## Limits and scaling of dopant-induced threshold fluctuations

**Premises.** An n-channel silicon transistor has gate area $A$, oxide capacitance per area $C_{ox}$ and semiconductor permittivity $\varepsilon$. Depth $x$ is measured from the oxide interface. Boron of density $N_A$ fills the well; arsenic of density $N_D$ is added for $0<x<a$. All dopants are ionised, the depletion approximation holds, and threshold means a fixed surface potential $\psi_s$ with source and well grounded. Dopants are independently Poisson distributed, and the device shift is the area average of small local shifts.

**Weight.** With $n=N_A-N_D$ and depletion depth $W_d$,

$$V_T=V_{FB}+\psi_s+\frac{q}{C_{ox}}\int_0^{W_d}n\,dx,\qquad \psi_s=\frac q\varepsilon\int_0^{W_d}xn\,dx .$$

An extra acceptor sheet $\delta D$ at $x$ requires $x\,\delta D+W_dn(W_d)\,\delta W_d=0$, so $\delta V_T=(q/C_{ox})(1-x/W_d)\,\delta D$. Donors reverse the sign, but variances add:

$$\sigma^2=\frac{q^2}{C_{ox}^2A}\int_0^{W_d}(N_A+N_D)\left(1-\frac{x}{W_d}\right)^2dx .$$

**Scaling.** Define $W_0=\sqrt{2\varepsilon\psi_s/(qN_A)}$, $r=N_D/N_A$ and $s=a/W_0$. Substituting $x=W_0y$ in the equation for $\psi_s$ shows that $W_d/W_0$ is a function of $r$ and $s$; the same substitution in $\sigma^2$ shows that its integral equals $N_AW_0$ times a function of $r$ and $s$. For $a<W_d$, integration gives

$$\sigma^2=\sigma_0^2G,\quad \sigma_0^2=\frac{q^2N_AW_0}{3C_{ox}^2A},\quad G=w\left\{1+r\left[1-\left(1-\frac sw\right)^3\right]\right\},$$

where $w=W_d/W_0=\sqrt{1+rs^2}$. Thus $\sigma\propto C_{ox}^{-1}A^{-1/2}$, without a crossover in either parameter. Without arsenic, $\sigma_0\propto(N_A\psi_s)^{1/4}$.

The potential peaks at the surface if $N_AW_d>N_Da$, or $r(r-1)s^2<1$. This condition is imposed below.

**Regimes**

- *Thin layer or high $\psi_s$* ($s\to0$, fixed $r$): $G=1+3rs-\tfrac52rs^2+O(s^3)$.
- *Light arsenic* ($r\to0$, $s<1$): $G=1+r(3s-\tfrac52s^2+s^3)+O(r^2)$.
- *Thick layer or low $\psi_s$:* for $r<1$, depletion ends inside the arsenic once $s\ge(1-r)^{-1/2}$, and $G=(1+r)/\sqrt{1-r}$. For $r=1$, $G=2s+1/s+\dots$, which meets the thin-layer value 1 at $s=1/2$ to leading order. For $r>1$, the range ends at $s=1/\sqrt{r(r-1)}$.
- *Heavy arsenic:* at fixed $s$, the range ends at $r=\tfrac12(1+\sqrt{1+4/s^2})$.
- *Heavy boron* (fixed $N_D,a,\psi_s$): $r\to0$ and $s\to\infty$, so $G=1+\tfrac32r+\dots$.
- *Light boron:* the range ends at $N_A=N_D^2a^2/(N_Da^2+2\varepsilon\psi_s/q)$.

A layer free of both dopants has the same $W_d$ as $r=1$, but

$$\frac{\sigma^2}{\sigma_0^2}=\frac{(W_d-a)^3}{W_0W_d^2}=\begin{cases}1-3s+\dots,&s\ll1\\[2pt]\dfrac1{8s^5}\left(1-\dfrac7{4s^2}+\dots\right),&s\gg1.\end{cases}$$

The leading terms meet at $s=8^{-1/5}$. Compensation therefore does not reproduce the low fluctuations of an undoped layer.

**Equal shares.** Arsenic and boron contribute equally when $r[1-(1-u)^3]=1$, with $u=a/W_d$. For $r>1$,

$$u_*=1-(1-1/r)^{1/3},\qquad s_*=\frac{u_*}{\sqrt{1-ru_*^2}} .$$

Since $ru_*<1$, this crossover lies in the surface-channel range.

**Numbers.** The relative permittivity of silicon is 11.7 (300 K, Ioffe Institute). Assumed model parameters are $N_A=$ 10¹⁸ cm⁻³, $N_D=$ 1.5 × 10¹⁸ cm⁻³, $a=$ 10 nm, $\psi_s=$ 0.95 V, a gate of 50 nm by 100 nm, and an oxide of thickness 2 nm and relative permittivity 3.9.

Then $W_0=$ 35.1 nm, $r=$ 1.50, $s=$ 0.285 and $G=$ 2.03. The thin-layer expansion gives 2.28 to first order and 1.98 to second. The boron-only deviation is 14.2 mV; arsenic raises it to 20.2 mV. An undoped layer of the same thickness would give 8.94 mV.

Compensating the surface layer with arsenic raises the deviation above the boron-only value, whereas leaving the layer undoped lowers it, and the gap widens with the layer thickness $a$. The deviation $\sigma$ is plotted against $a$ for two arsenic densities, for boron alone and for an undoped layer, with $N_A=$ 10¹⁸ cm⁻³, $\psi_s=$ 0.95 V and the gate and oxide held fixed. The curve for $N_D=N_A$ has the same depletion depth as the undoped layer at every $a$, yet it rises while the other falls.

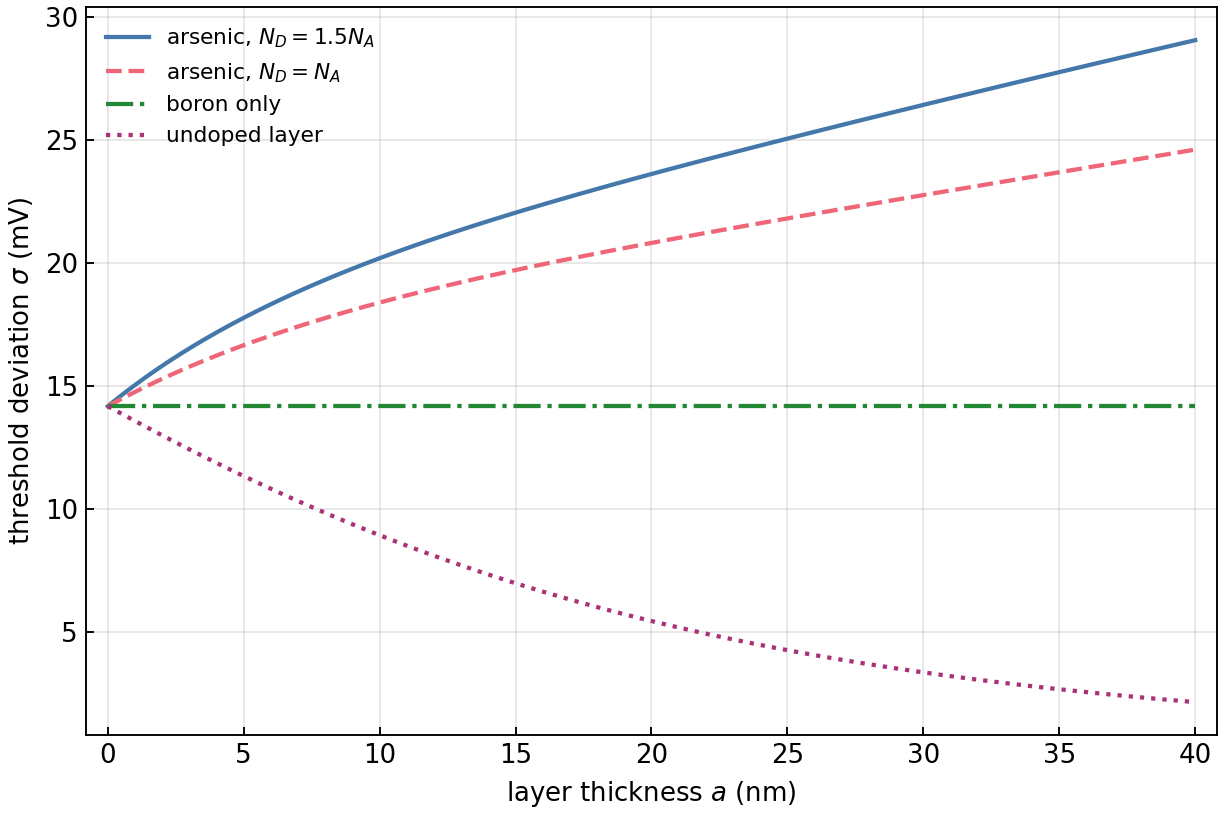

Varying one parameter at a time gives these equal-share points:

| Parameter | Model value | Equal shares |
|---|---:|---:|
| $a$ (nm) | 10 | 11.6 |
| $N_D$ (cm⁻³) | 1.5 × 10¹⁸ | 1.65 × 10¹⁸ |
| $N_A$ (cm⁻³) | 10¹⁸ | 8.70 × 10¹⁷ |
| $\psi_s$ (V) | 0.95 | 0.706 |

The surface-channel range ends at $a=$ 40.5 nm when only $a$ grows, and at $N_A=$ 1.63 × 10¹⁷ cm⁻³ when only $N_A$ falls.